Dopant rule for the inner channels of a multichannel stack

1. The rule and its model

A multichannel stack repeats one period, a channel layer and a barrier layer, and each channel layer can hold a two-dimensional electron gas. The rule concerns inner channels, meaning channels with a complete, identical period interval on both sides. In a four-channel stack these are channels 2 and 3.

Rule: if there are no holes, all channels share one Fermi energy, and their conduction-band edges lie at the same energy, then each inner channel holds

n = N_D − N_A,

where N_D and N_A are the sheet densities of ionised donors and filled acceptors in one period. The polarisation charge drops out. With N_D = N_A = 0 the inner channels are empty.

Conventions. The coordinate z runs from the surface into the crystal. The elementary charge q is positive, and an electron has charge −q. All sheet densities are numbers per area. The electric field is F = −dφ/dz, and D = εF, where ε contains the linear dielectric response. The fixed polarisation of the layers is counted through its bound charge. Energies are measured from the Fermi energy, and the temperature is zero.

Geometry. The electrons of channel i form a sheet of density n_i at the plane z_i, the upper interface of channel layer i. Going down from z_i one crosses the channel layer of thickness t_c, then the barrier of thickness t_b, and arrives at z_(i+1). The period is d = t_c + t_b. Inside an interval the local coordinate is x = z − z_i, from 0 to d.

Polarisation. Let the component of the fixed polarisation along +z be larger in the barrier than in the channel layer by qσ. The bound charge of an interface is the polarisation above it minus the polarisation below it. The plane z_i, with barrier above and channel below, therefore carries +qσ. The interface at x = t_c, with channel above and barrier below, carries −qσ.

Premises for both derivations:

(a) The layers are uniform in the plane, so the problem is one-dimensional.
(b) All intervals between neighbouring planes have the same fixed charge ρ(x) and the same permittivity ε(x).
(c) There are no holes, and the electrons sit on the planes. All donors are ionised and all acceptors are filled.
(d) The conduction-band edge at every plane lies at the common Fermi energy, whatever the density there. This is the limit of a large density of states. Section 6 replaces it by a finite one.
(e) N_D ≥ N_A, since a density cannot be negative.

All channel layers are of the same material, so their band edge is −qφ plus one common constant. Premise (d) then says that φ has the same value at every plane.

Let Q(x) be the fixed charge per area between plane i, excluded, and the depth x below it. Over a whole interval, up to but not including the next plane,

Q(d) = −qσ + q(N_D − N_A).   (1)

2. First derivation: equal fields and Gauss's law

Step 1. Let D_i be the value of D just below plane i. Gauss's law inside the interval gives

D(x) = D_i + Q(x).   (2)

Step 2. The potential is the same at both ends of the interval, so the integral of F = D/ε vanishes:

∫₀ᵈ [D_i + Q(x)]/ε(x) dx = 0.   (3)

Step 3. Solve for D_i, with the abbreviation R = ∫₀ᵈ dx/ε(x):

D_i = −(1/R) ∫₀ᵈ Q(x)/ε(x) dx = D*.   (4)

By premise (b) the right-hand side contains the same functions in every interval. Hence D_i has the same value D* below every plane that has a complete interval beneath it.

Step 4. Take an inner plane i. Just below plane i−1 the value is D*. On the way down to just below plane i one passes the fixed charge Q(d) and the charge of the plane itself, q(σ − n_i). Gauss's law gives

D_i = D_(i−1) + Q(d) + q(σ − n_i).   (5)

Step 5. Both D_i and D_(i−1) equal D*, so the charge between them is zero. With (1),

0 = −qσ + q(N_D − N_A) + qσ − q n_i,

and therefore

n_i = N_D − N_A.   (6)

The two polarisation sheets of one period cancel in this balance. They do not cancel in D*, which depends on where the charges sit. Polarisation thus shapes the field inside each period, while the dopants set the number of electrons in an inner channel.

3. Second derivation: weights for each fixed charge

This route does not calculate the field. It asks what share of each fixed charge is balanced by the electrons of a chosen channel.

Step 1. Let V be the common potential of the planes and put ψ = φ − V. Then ψ = 0 at every plane, and Poisson's equation reads

d/dz (ε dψ/dz) = −ρ_tot,   (7)

where ρ_tot includes the charges on the planes.

Step 2. For an inner plane i define a weight w(z) between z_(i−1) and z_(i+1). It is continuous, equals 1 at z_i and 0 at the two neighbouring planes, and obeys d/dz (ε dw/dz) = 0 inside each of the two intervals. With

s(x) = (1/R) ∫₀ˣ dx′/ε(x′),   (8)

which rises from 0 to 1 across an interval, the weight is s(x) in the interval above plane i and 1 − s(x) in the interval below it. For uniform permittivity s = x/d, and w is a tent with straight sides.

Step 3. Multiply (7) by w and integrate from z_(i−1) to z_(i+1). Integration by parts gives

−∫ w ρ_tot dz = [w ε dψ/dz] − ∫ ε (dw/dz)(dψ/dz) dz.   (9)

The bracket vanishes because w = 0 at both ends. In the last integral ε dw/dz is constant within each interval, so each interval contributes that constant times the difference of ψ between its two ends. This difference is zero. Hence

∫ w ρ_tot dz = 0.   (10)

Step 4. The plane i has weight 1 and carries q(σ − n_i). The neighbouring planes have weight 0. Writing ρ_up and ρ_low for the fixed charge in the intervals above and below plane i, one obtains

n_i = σ + (1/q) ∫₀ᵈ s(x) ρ_up(x) dx + (1/q) ∫₀ᵈ [1 − s(x)] ρ_low(x) dx.   (11)

A donor between two planes is therefore balanced by both neighbouring channels, in the shares 1 − s for the upper one and s for the lower one.

Step 5. Now use periodicity, ρ_up(x) = ρ_low(x) = ρ(x). The shares s and 1 − s add to 1 at every x, and (11) becomes

n_i = σ + (1/q) ∫₀ᵈ ρ(x) dx = σ + Q(d)/q = N_D − N_A.   (12)

What an inner channel fails to receive from a donor below it, it receives from the corresponding donor above it. The position of the dopants within the period drops out for this reason.

4. What each route assumes

Both routes use premises (a) to (e). They use them in different places.

The first route needs periodicity in step 3, where it makes the field below all planes the same. It also uses Gauss's law across one plane. It does not need a linear dielectric. Suppose F is a strictly increasing function of D at each x, and the same function in every interval. The potential drop is then strictly increasing in D_i, so no more than one value of D_i gives zero drop. Since premise (d) makes the drop zero in every interval, D_i is again the same in all of them, and steps 4 and 5 follow unchanged.

The second route needs the linear relation D = εF, because step 3 moves derivatives from ψ to w. It needs equal potentials at three neighbouring planes. It does not need periodicity until step 5. Equation (11) therefore also holds when the fixed charges of the two neighbouring intervals differ, provided that the result is not negative.

This gives a placement tolerance. For uniform permittivity, let the donor sheet in the interval above an inner channel lie closer to that channel by a distance v, while all other intervals stay as they are. Its share s rises by v/d, so the channel gains N_D v/d electrons per area. The channel on the other side of that interval loses the same number.

5. Four channels with carbon compensation

The example is a model stack of gallium nitride type. Each of its three intervals holds carbon acceptors of sheet density N_A = 2 × 10¹² cm⁻², spread evenly over the period. The other parameters are assumed: a donor sheet N_D = 8 × 10¹² cm⁻² in the barrier at a distance b = 5 nm above the next plane, σ = 1.5 × 10¹³ cm⁻², t_c = 10 nm, t_b = 10 nm, and a uniform relative permittivity of 9.

The rule gives for channels 2 and 3

n = N_D − N_A = 6.00 × 10¹² cm⁻².

Without carbon the value would be N_D. Each filled acceptor per period thus removes one electron from each inner channel.

The field follows from (4). The sheet −qσ acts over the length t_b, the donor sheet over the length b, and the even acceptor charge contributes half its total:

D*/q = σ t_b/d − N_D b/d + N_A/2 = 6.50 × 10¹² cm⁻².   (13)

For channel 4 assume a buffer with no field directly below the plane. Gauss's law across that plane then gives 0 = D* + q(N_D − N_A − n_4), so

n_4 = N_D − N_A + D*/q = 1.25 × 10¹³ cm⁻².   (14)

Through D* the polarisation charge enters the density of this end channel, while it is absent from channels 2 and 3.

The premises about charge states can now be checked. The electrostatic energy of an electron, measured from its value at the planes, is highest at x = t_c, where D changes sign:

U(t_c) = (q²/ε) [ (D*/q) t_c − N_A t_c²/(2d) ] = 1.21 eV.   (15)

Holes are absent if the valence-band edge stays below the Fermi energy there, that is, if U(t_c) is smaller than the band gap of the channel layer, assumed to be 3.4 eV. This is fulfilled. Let the valence edge of the barrier lie lower than that of the channel layer, also by assumption. Then the barrier holds no holes either. An acceptor level assumed 0.9 eV above the valence edge also stays below the Fermi energy, so the carbon is filled.

At the donor sheet the electrostatic energy is 0.226 eV. With an assumed conduction-band offset of 0.3 eV and a donor level assumed 0.05 eV below the barrier's conduction edge, the level lies 0.476 eV above the Fermi energy. The donors are ionised.

If the donor sheet above channel 3 were misplaced towards it by an assumed 2 nm, channel 3 would gain 8.00 × 10¹¹ cm⁻² and channel 2 would lose as much.

Without any dopants, (13) reduces to D*/q = σ t_b/d, and the hole-free condition becomes

σ < ε d E_g/(q² t_b t_c) = 3.38 × 10¹³ cm⁻².   (16)

Within this range, the inner channels of the undoped model are empty for every value of σ.

6. Equal Fermi energy with a finite density of states

A common Fermi energy does not by itself make the band edges equal. With one parabolic subband of spin degeneracy 2, the density of states per area is g = m/(πħ²), and a channel of density n_i has its band edge n_i/g below the Fermi energy. Neglect any difference in confinement energy between channels. The potentials of neighbouring planes then differ by

φ_(i+1) − φ_i = (n_(i+1) − n_i)/(q g).   (17)

The left side is −∫ D/ε dx = −(D_i − D*) R, by (2) and (4). Hence

D_i = D* − (n_(i+1) − n_i)/(q g R).   (18)

Insert this into Gauss's law for an inner plane, D_i − D_(i−1) = q(N_D − N_A − n_i). With the deviation u_i = n_i − (N_D − N_A) and κ = q² g R, the result is

u_(i+1) − (2 + κ) u_i + u_(i−1) = 0.   (19)

Its solutions are combinations of λ^i and λ^(−i), with

λ = [2 + κ − √(κ² + 4κ)]/2, 0 < λ < 1.   (20)

In an endless stack with bounded densities both coefficients must vanish, because each term grows without limit in one direction. Then u_i = 0, and the rule holds at any density of states. In a finite stack the ends cause deviations. For four channels, solving (19) for i = 2 and i = 3 gives

u_2 = [(2 + κ) u_1 + u_4]/[(2 + κ)² − 1],
u_3 = [(2 + κ) u_4 + u_1]/[(2 + κ)² − 1].   (21)

For bounded end densities, both expressions tend to zero as κ grows, which recovers premise (d).

For numbers, assume an effective mass of 0.2 electron masses and a top-channel density n_1 = 7 × 10¹² cm⁻², set by the surface. This gives κ = 33.6 and λ = 0.0281. The field-free buffer below channel 4 supplies the remaining condition, from (18) and Gauss's law:

(1 + κ) u_4 − u_3 = κ D*/q.   (22)

The densities of the model are:

Channel 1: 7 × 10¹² cm⁻² (assumed)
Channel 2: 6.033 × 10¹² cm⁻²
Channel 3: 6.178 × 10¹² cm⁻²
Channel 4: 1.232 × 10¹³ cm⁻²

Both inner channels lie within one twentieth of N_D − N_A. The charge-state checks also survive. Compared with section 5, the finite density of states lowers the band edges between the planes by at most the largest n_i/g, here 0.147 eV. This is less than the height of the donor level above the Fermi energy, and lower valence edges and acceptor levels stay occupied.

If the dopants are removed while n_1 is kept at its assumed value, the same equations give 2.03 × 10¹¹ cm⁻² in channel 2 and 2.10 × 10¹¹ cm⁻² in channel 3. These electrons are the end deviations of (21). They vanish in the limit of premise (d), and they are absent from an endless undoped stack.

The electron sheet density n_i is plotted against σ for channels 3 and 4 of the doped stack and for channel 3 without dopants, with n_1 = 7 × 10¹² cm⁻² and the layer thicknesses, permittivity and effective mass held fixed; the doped stack has N_D = 8 × 10¹² cm⁻² and N_A = 2 × 10¹² cm⁻². The density of end channel 4 rises steadily with σ, while that of inner channel 3 stays close to N_D − N_A with dopants and close to zero without them.

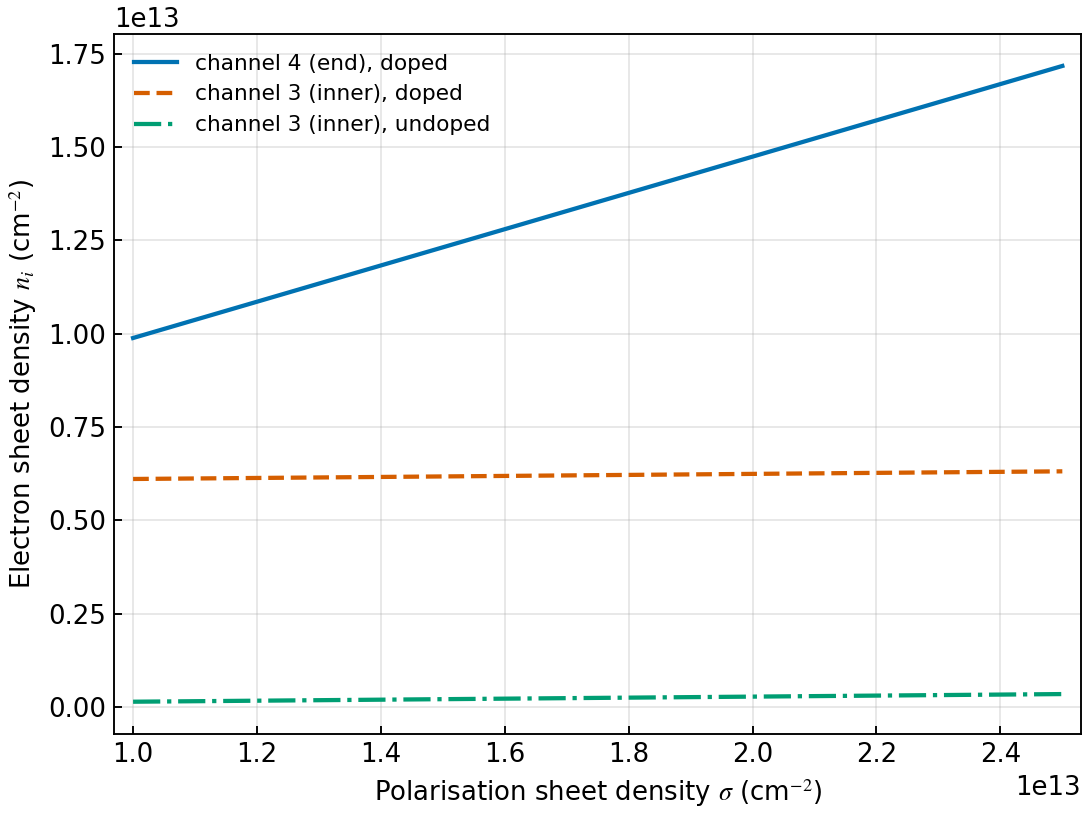

For a design under these premises, the target density of the inner channels fixes the donor dose of each period: N_D equals the target plus N_A. Equation (21) then gives the correction caused by the two end channels.